Stokes–Wilson scattering and the cluster crossover: size and density of dislocation loops

STATEMENT

An infinite static crystal with volume Ω per atom contains identical point centres at number density n. Each displaces the atoms radially by u = A/r², down to r = 0, with A > 0 for expansion. Scattering is kinematic and comes from the displaced host atoms, treated as a continuum. The scattering vector is Q + q, where Q is a reciprocal-lattice vector at which all atoms scatter in phase. The scan is radial: q lies along Q, is counted positive outward, and obeys 0 < |q| ≪ Q. The centres are random and dilute, nℓ³ ≪ 1 with ℓ = (Q|A|)^(1/2), so their intensities are added and the static Debye–Waller factor is set to 1.

Let I be the diffuse intensity per atom in units of the squared atomic scattering amplitude. For A > 0 it has three limits.

Huang range, |q|ℓ ≪ 1:

I ≈ (H/q²)(1 + 2γqℓ), H = 16π²n(QA)²/Ω, γ = 2√(2π)/15. (1)

Stokes–Wilson range, qℓ ≫ 1:

I ≈ (2T/q⁴) sin²(ψ₀ + π/4), T = (128π³/27)nQA/Ω, ψ₀ = 3(qℓ/2)^(2/3). (2)

Opposite side, −qℓ ≫ 1:

I ≈ (16π⁴/9)n(QA)^(4/3)/(Ω|q|^(10/3)). (3)

For A < 0, replace A by |A| and q by −q. Averaged over its fringes, (2) becomes T/q⁴, which meets H/q² at the crossover

q_c = (T/H)^(1/2) = (8π/27)^(1/2)/ℓ. (4)

Let defects of fixed total density c = nm gather into clusters of m, with A proportional to m. Then H grows as m, the averaged tail T/q⁴ is unchanged, and q_c falls as m^(−1/2). The intensity (3) grows as m^(1/3).

PROOF

One centre contributes the amplitude Ω⁻¹∫exp(iq·r)[exp(iQ·u) − 1]d³r, where subtracting 1 removes the Bragg peak. There are nΩ centres per atom. Put r = ℓs and x = qℓ. At an angle θ to Q the total phase is ψ cos θ, with ψ = xs + 1/s². Integration over angles gives, with j(t) = (sin t)/t,

I = nℓ⁶f²/Ω, f(x) = 4π∫₀^∞ s²[j(ψ) − j(xs)]ds. (5)

Since j is even, reversing A is equivalent to reversing q.

Small |x|. The part of the bracket linear in 1/s² gives 4π∫₀^∞ j′(xs)ds = −4π/x. The remaining integrand is bounded near s = 0 and, because |j″| ≤ 1/3, is at most 1/(6s²) in magnitude. Its integral therefore tends to its value at x = 0, which with t = 1/s² is

2π∫₀^∞ t^(−7/2)(sin t − t)dt = 2πΓ(−5/2) sin(−5π/4) = −4πγ.

Thus f ≈ −(4π/x)(1 + γx), and squaring gives (1).

Large positive x. With a convergence factor exp(−εs), ε → 0, the term j(xs) integrates to zero. Then f = Im Z, where

Z = 4π∫₀^∞ (s²/ψ) exp(iψ)ds.

The phase is stationary at s₀ = (2/x)^(1/3). This is the distance r₀ = ℓs₀ at which the strain along Q shifts the Bragg condition by q = 2QA/r₀³. There ψ = 3/s₀² = ψ₀ and ψ″ = 6/s₀⁴, so the method of stationary phase gives

Z ≈ 4π(s₀²/ψ₀)(2π/ψ″)^(1/2) exp[i(ψ₀ + π/4)] = (16π/3)(π/3)^(1/2) x⁻² exp[i(ψ₀ + π/4)].

The fringe envelope is |Z|² ≈ 256π³/(27x⁴), and (5) yields (2).

Large negative x. Now ψ has no stationary point, but it crosses zero at s₁ = |x|^(−1/3) with slope −3|x|. The factor j(ψ) oscillates rapidly elsewhere and acts as π times a delta function of ψ. Hence f ≈ 4π²s₁²/(3|x|) = (4π²/3)|x|^(−5/3), which gives (3).

Clustering. With n = c/m and A ∝ m, the products nA², nA and nA^(4/3) scale as m, 1 and m^(1/3), while ℓ scales as m^(1/2). This completes the proof.

INVERSE PROBLEM: END-OF-RANGE LOOPS IN SILICON

Model. The loops left by implantation are represented by equal point centres in an isotropic medium. Each holds m defects, with an assumed relaxation volume of +Ω per interstitial or −Ω per vacancy. The loop's elastic dipole is replaced by its isotropic part P = ±BmΩ, where B is the bulk modulus. With shear modulus G, elastic equilibrium requires (B + 4G/3)∇·u to be a point source of strength P. The field A/r² has a source of strength 4πA, so

|A| = κmΩ/(4π), κ = B/(B + 4G/3).

The compiled constants of Si (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. The Voigt averages B = (C₁₁ + 2C₁₂)/3 and G = (C₁₁ − C₁₂ + 3C₄₄)/5 give κ = 0.519.

The diamond lattice has an assumed parameter a = 0.54 nm and Ω = a³/8. The reflection is 0 0 12, with Q = 24π/a = 140 nm⁻¹. A loop radius R is defined by πR²b = mΩ, with an assumed Burgers vector of length b = a/√3.

Data. The following readings are made for the exercise.

Reading | q (nm⁻¹) | I | independent standard error
1 | +0.010 | 5.2 × 10⁶ | 3 %
2 | −0.010 | 4.3 × 10⁶ | 3 %
3 | +0.73 | 12 | 8 %
4 | +1.11 | 2.2 | 8 %

Readings 3 and 4 are adjacent crests of q⁴I. All four share a calibration factor g with a standard error of 10 %, and the q values are taken as error-free. Find the type of loop and the values of m, n and c.

Solution. The fringes lie at positive q, and I₁ exceeds I₂. Both facts require A > 0, so the loops are interstitial.

Averaging readings 1 and 2 cancels the term in γ. By (2), each crest height y = q⁴I equals 2T. Therefore

H = q₁²(I₁ + I₂)/2 = 475 nm⁻²,
T = (y₃ + y₄)/4 = 1.69 nm⁻⁴.

Equation (4) gives q_c = 0.060 nm⁻¹ and ℓ = 16.2 nm. Inserting A into (1) and (2) gives H = κ²Q²Ωcm and T = 32π²κQc/27, which invert to

c = (27/32)T/(π²κQ) = 2.0 × 10¹⁸ cm⁻³,
m = 32π²H/(27κQΩT) = 2300,
n = (Ω/H)[(27/32)T/π²]² = 8.6 × 10¹⁴ cm⁻³. (6)

The model's loop radius is R = 6.8 nm.

Propagation of errors. Let δ denote a small relative change and σ a relative standard error. Each reading enters H or T in proportion to its share of the sum. With e_H and e_T the tabulated errors of the two pairs,

σ_H = e_H(I₁² + I₂²)^(1/2)/(I₁ + I₂) = 2.1 %,
σ_T = e_T(y₃² + y₄²)^(1/2)/(y₃ + y₄) = 5.7 %.

The factor g multiplies both H and T. Logarithmic differentiation of (6) gives

δc = δT + δg − δκ,
δm = δH − δT − δκ,
δn = 2δT − δH + δg.

The calibration cancels from the cluster size, and the elastic factor cancels from the loop density. At fixed κ the independent errors add in quadrature:

σ_c = (σ_T² + σ_g²)^(1/2) = 11 %,
σ_m = (σ_H² + σ_T²)^(1/2) = 6.0 %,
σ_n = (σ_H² + 4σ_T² + σ_g²)^(1/2) = 15 %.

Both R and q_c have the error σ_m/2 = 3.0 %. The covariance of δm and δn is −(σ_H² + 2σ_T²), giving a correlation coefficient of −0.74. Because of this anticorrelation, the product c = nm is better determined than n.

Checks. The inferred values give q₁ℓ = 0.16, q₃ℓ = 11.8 and nℓ³ = 0.0037, consistent with the ranges used.

Larger clusters raise the Huang intensity and move the crossover to smaller q, while the averaged tail stays the same. The plot shows the limiting laws H/q² and T/q⁴ (the latter for q > 0), each drawn up to the point where they meet, for the inferred m = 2300 and for clusters ten times larger and smaller, all at c = 2.0 × 10¹⁸ cm⁻³. Readings 1 and 2 straddle the Huang line well below q_c, and readings 3 and 4, being crests, lie a factor of about 2 above the averaged tail.

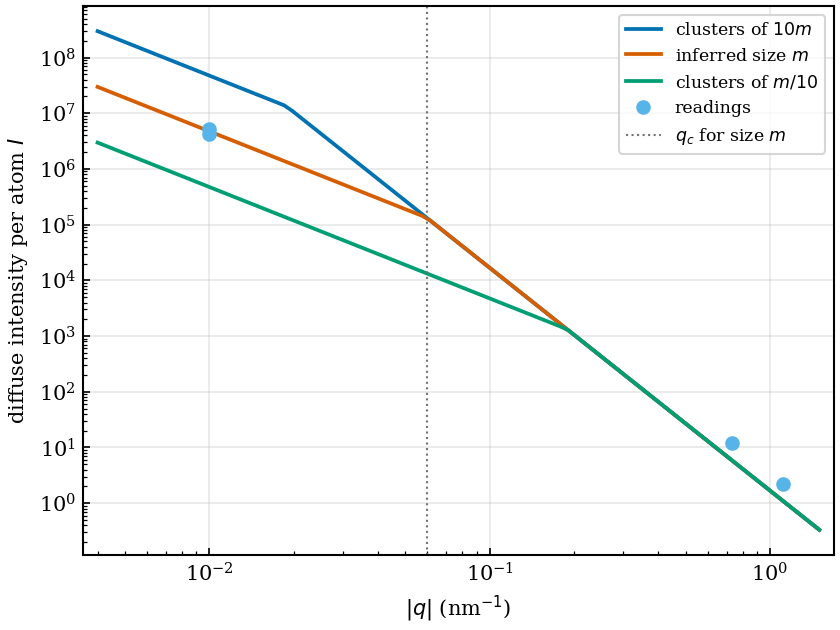

The asymmetry η = (I₁ − I₂)/(I₁ + I₂) is 0.095, with an absolute standard error (1 − η²)e_H/√2 = 0.021. Equation (1) predicts 2γq₁ℓ = 0.108, within that error. The phase ψ₀ advances by 1.01π between the crests, against π for adjacent fringes in (2).

Numerical integration of (5) with the inferred parameters gives 5.20 × 10⁶, 4.27 × 10⁶, 12.1 and 2.19 for the four readings, each within its standard error.

At the two crests the numerical envelope |Z|² exceeds its stationary-phase value by 4.7 % and 2.7 %. Using (2) therefore overestimates T by about 4 %. This raises c and lowers m by about that fraction and raises n by about twice as much, each shift being smaller than the corresponding standard error.

The two crests originate at r₀ = 1.31R and 1.14R. The values (6) are thus those of a model that keeps the isotropic point field at these distances from a loop's centre.